# MREV-8 with finite pulses: scaling a ²⁹Si–¹H splitting

A hydrogenated silicon nitride film supplies the setting: a ²⁹Si nucleus is coupled to a proton, and that proton is coupled to a second one. MREV-8 pulses on the protons remove the proton–proton coupling at lowest order and keep a scaled part of the silicon–proton coupling. Three spins suffice to derive the scale and to see what the second half of the sequence does.

## Model and conventions

All three spins are 1/2. Hamiltonians are in angular frequency units ($\hbar=1$), each species is described in its own rotating frame, and the pulses are resonant with the protons. The model Hamiltonian is

$$H=A\,S_zI_{1z}+\omega_D\,(3I_{1z}I_{2z}-\mathbf I_1\cdot\mathbf I_2),$$

where $S$ is the silicon spin. Without pulses and without the second proton, the silicon spectrum is a doublet with splitting $\nu_0=A/2\pi$.

A pulse $X$ is the rotation $e^{-i(\pi/2)I_x}$, and $\bar X$ is its inverse; $Y$ and $\bar Y$ are defined likewise. Here $I_x$ is the sum over both protons. The two halves of the cycle, in order of time, are

- first half, a WAHUHA cycle: $X,\ \bar Y,\ Y,\ \bar X$
- second half: $\bar X,\ \bar Y,\ Y,\ X$

Pulse centres lie at $\tau,2\tau,4\tau,5\tau$ in each half. One half lasts $6\tau$ and the cycle lasts $t_c=12\tau$. Each pulse has constant amplitude and width $t_w\le\tau$.

The model uses these assumed parameters: $\tau=$ 3 µs, $t_w=$ 1.5 µs, $\nu_0=$ 4 kHz and $\omega_D/2\pi=$ 5 kHz. The cycle time is then 36.0 µs.

## Step 1: follow the operator $I_z$

Let $U_{\rm rf}(t)$ be the propagator of the pulses alone. It returns to the identity after each half, because every pulse is undone by its inverse. In the frame that follows the pulses, $I_z$ becomes

$$U_{\rm rf}^\dagger I_zU_{\rm rf}=\mathbf v(t)\cdot\mathbf I .$$

The lowest-order average Hamiltonian is the time average of the transformed $H$ over the cycle. It applies when the couplings produce small rotations during $t_c$.

For pulses of zero width, the direction of $\mathbf v$ is:

| Interval length | First half | Second half |
|---|---|---|
| $\tau$ | $+z$ | $+z$ |
| $\tau$ | $+y$ | $-y$ |
| $2\tau$ | $+x$ | $+x$ |
| $\tau$ | $+y$ | $-y$ |
| $\tau$ | $+z$ | $+z$ |

The $y$ contributions cancel between the halves. The $x$ and $z$ directions each fill $4\tau$ of the $12\tau$, so $\bar{\mathbf v}=(1,0,1)/3$. Its length is $\sqrt2/3=$ 0.471.

## Step 2: give the pulses a width

During the first pulse, with rotation angle $\theta$ running from 0 to $\pi/2$,

$$e^{i\theta I_x}I_ze^{-i\theta I_x}=I_z\cos\theta+I_y\sin\theta .$$

Each of the two components has the time integral

$$\int_0^{t_w}\cos\frac{\pi t}{2t_w}\,dt=\frac{2t_w}{\pi}.$$

A zero-width pulse at the same centre would give each component $t_w/2$. The finite pulse therefore adds

$$\kappa=t_w\left(\frac2\pi-\frac12\right)=\frac{t_w}{2}\left(\frac4\pi-1\right)$$

to the component it leaves and to the component it enters.

In the full cycle, four pulses connect $z$ with $\pm y$, and four connect $\pm y$ with $x$. The $x$ and $z$ integrals both grow from $4\tau$ to $4\tau+4\kappa$, while the $y$ integrals of the two halves still cancel. Division by $12\tau$ gives

$$\bar{\mathbf v}=\frac{1+2a}{3}\,(1,0,1),\qquad a=\frac{3t_w}{t_c}\left(\frac4\pi-1\right),$$

and the scaling factor is

$$\boxed{\,s=|\bar{\mathbf v}|=\frac{\sqrt2}{3}\,(1+2a)\,}$$

The assumed width gives $2a=$ 0.0683 and $s=$ 0.504.

## Step 3: read the silicon splitting

First leave out the second proton. The silicon states $S_z=\pm1/2$ give the proton an offset $\Delta=\pm A/2$. The average Hamiltonian is

$$\bar H=sA\,S_z\,\frac{I_x+I_z}{\sqrt2}.$$

For transverse silicon magnetisation and unpolarised protons, the signal after time $t=Nt_c$ is $\cos(sAt/2)$. Its two lines lie at angular frequencies $\pm sA/2$, so the splitting is $s\nu_0$.

| Pulse width | $1+2a$ | $s$ | Splitting (kHz) |
|---|---|---|---|
| 0 | 1 | 0.471 | 1.89 |
| 1.5 µs | 1.07 | 0.504 | 2.01 |
| $\tau$ | 1.14 | 0.536 | 2.14 |

Wider pulses increase the observed splitting at fixed $\tau$.

## Step 4: solve the pair without averaging

With zero-width pulses, the propagator of the silicon–proton pair has a closed form. Set $\delta=\Delta\tau$, $C=\cos\delta$ and $D=\sin\delta$. Multiplying the rotations of the first half gives

$$U_1=C^3-2iD\,(I_x+C\,I_y+C^2I_z).$$

The second half $U_2$ has the opposite sign on $I_y$. The product $U_2U_1$ is a rotation through an angle $\Phi$ with

$$\cos\frac\Phi2=1-2D^2(1+C^4),\qquad \sin\frac\Phi4=|D|\sqrt{1+C^4}.$$

For small positive $\delta$ this expands to

$$\Phi=4\sqrt2\,\delta\left(1-\frac{\delta^2}{3}+\dots\right).$$

The leading term equals $(\sqrt2/3)\,\Delta\,t_c$, which is the average-Hamiltonian result. The first correction to the angle, relative to the leading term, is quadratic in the offset.

For finite pulses, reversing the order of a half and inverting its pulses reproduces the same half. Hence $U_{1,2}(-\Delta)=U_{1,2}(\Delta)^{-1}$, and $\Phi$ is the same for both silicon states. Let $\mathbf n_\pm$ be the two rotation axes. The signal after $N$ cycles is

$$f_N=\frac{1+\mathbf n_+\cdot\mathbf n_-}{2}+\frac{1-\mathbf n_+\cdot\mathbf n_-}{2}\cos N\Phi .$$

The outer lines are split by $\Phi/(\pi t_c)$ in frequency units. At lowest order $\mathbf n_-=-\mathbf n_+$, and the constant term, a line at the centre, vanishes.

The plot below shows the splitting of the outer lines, divided by $\nu_0$, against the pulse width at fixed $\tau=$ 3 µs, for the scaling factor $s$ and for the full propagator with $\nu_0=$ 20 and 40 kHz. All three curves rise with the pulse width. The full result lies below $s$, and the gap is larger for the stronger coupling.

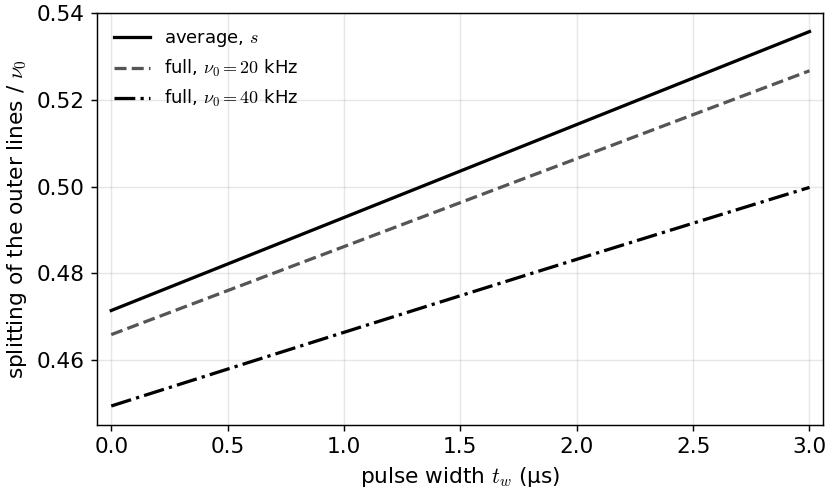

Multiplying the propagators with the assumed width and coupling gives these results:

- splitting from the full propagator: 2.0133 kHz
- splitting from $s\nu_0$: 2.0144 kHz
- relative difference, full result against formula: −5.8 × 10⁻⁴
- weight of the central line: 0.0018

## Step 5: add the second proton

The proton–proton term is bilinear in $\mathbf v$. Its average is

$$\bar H_D=\omega_D\Big(3\sum_{ab}T_{ab}I_{1a}I_{2b}-\mathbf I_1\cdot\mathbf I_2\Big),\qquad T_{ab}=\overline{v_av_b},$$

and it vanishes when $T_{ab}=\delta_{ab}/3$.

**Pulse width.** During a pulse, the squares $\cos^2\theta$ and $\sin^2\theta$ both average to 1/2, as for a zero-width pulse at the same centre. The diagonal elements therefore stay at 1/3. The product $\sin\theta\cos\theta$ has the time integral $t_w/\pi$ and creates off-diagonal elements. In the first half, two pulses contribute to $T_{yz}$ and two to $T_{xy}$, so each element is $2t_w/(6\pi\tau)$. The residue is

$$\bar H_D^{(1)}=\omega_D\frac{t_w}{\pi\tau}\,Q,$$

$$Q=I_{1x}I_{2y}+I_{1y}I_{2x}+I_{1y}I_{2z}+I_{1z}I_{2y}.$$

**Rf inhomogeneity.** Let both protons see the same flip angle $\pi/2+\epsilon$ in every pulse. The pulses still undo one another. For zero width and to first order in $\epsilon$, the first half has

- $\mathbf v=(0,1,-\epsilon)$ in the two $y$ intervals
- $\mathbf v=(1,-\epsilon,0)$ in the $x$ interval

Hence $T_{yz}=T_{xy}=-\epsilon/3$. To first order in both $t_w/\tau$ and $\epsilon$, the WAHUHA residue is

$$\bar H_D^{(1)}=\omega_D\left(\frac{t_w}{\pi\tau}-\epsilon\right)Q .$$

An assumed rf amplitude excess of 2 percent gives $\epsilon=$ 0.0314 rad. Divided by $2\pi$, the coefficient of $Q$ receives 0.796 kHz from the width and −0.157 kHz from the flip angle.

**Second half.** Exchanging $X$ and $\bar X$ changes $v_y$ to $-v_y$ and leaves $v_x$ and $v_z$ as they were. Both $T_{xy}$ and $T_{yz}$ change sign, so the residue above cancels over the full cycle. This sign argument holds for any common flip angle and any allowed width.

For flip angles of $\pi/2$, $v_x$ and $v_z$ are never nonzero together, so $T_{xz}=0$ as well. The whole lowest-order proton–proton average then vanishes for every $t_w\le\tau$. With a flip-angle error, the terms left in this average are of second or higher order in $t_w/\tau$ and $\epsilon$ taken together.

## From three spins to many

Let $N_p$ protons have offsets $\Delta_i$ and pairwise couplings of the form used above. Averaging is linear, so each term can be treated separately. With resonant pulses of flip angle $\pi/2$, the lowest-order result is

$$\bar H=\frac{1+2a}{3}\sum_{i=1}^{N_p}\Delta_i\,(I_{ix}+I_{iz}).$$

The factor $1+2a$ depends on the pulse timing and is independent of the number of protons and of their offsets. The three-spin model is the case $\Delta_1=AS_z$, $\Delta_2=0$. A chemical shift and a coupling to silicon are scaled alike, because both multiply $I_{iz}$.

## Worked problem

A made-up silicon spectrum shows a splitting of 2.5 kHz under the assumed pulse timing. Find the unscaled splitting.

**Solution.** Division by the finite-pulse factor $s$ gives 4.96 kHz. Division by $\sqrt2/3$ would give 5.30 kHz. The second value is too large by the factor $1+2a$, an excess of 6.83 percent.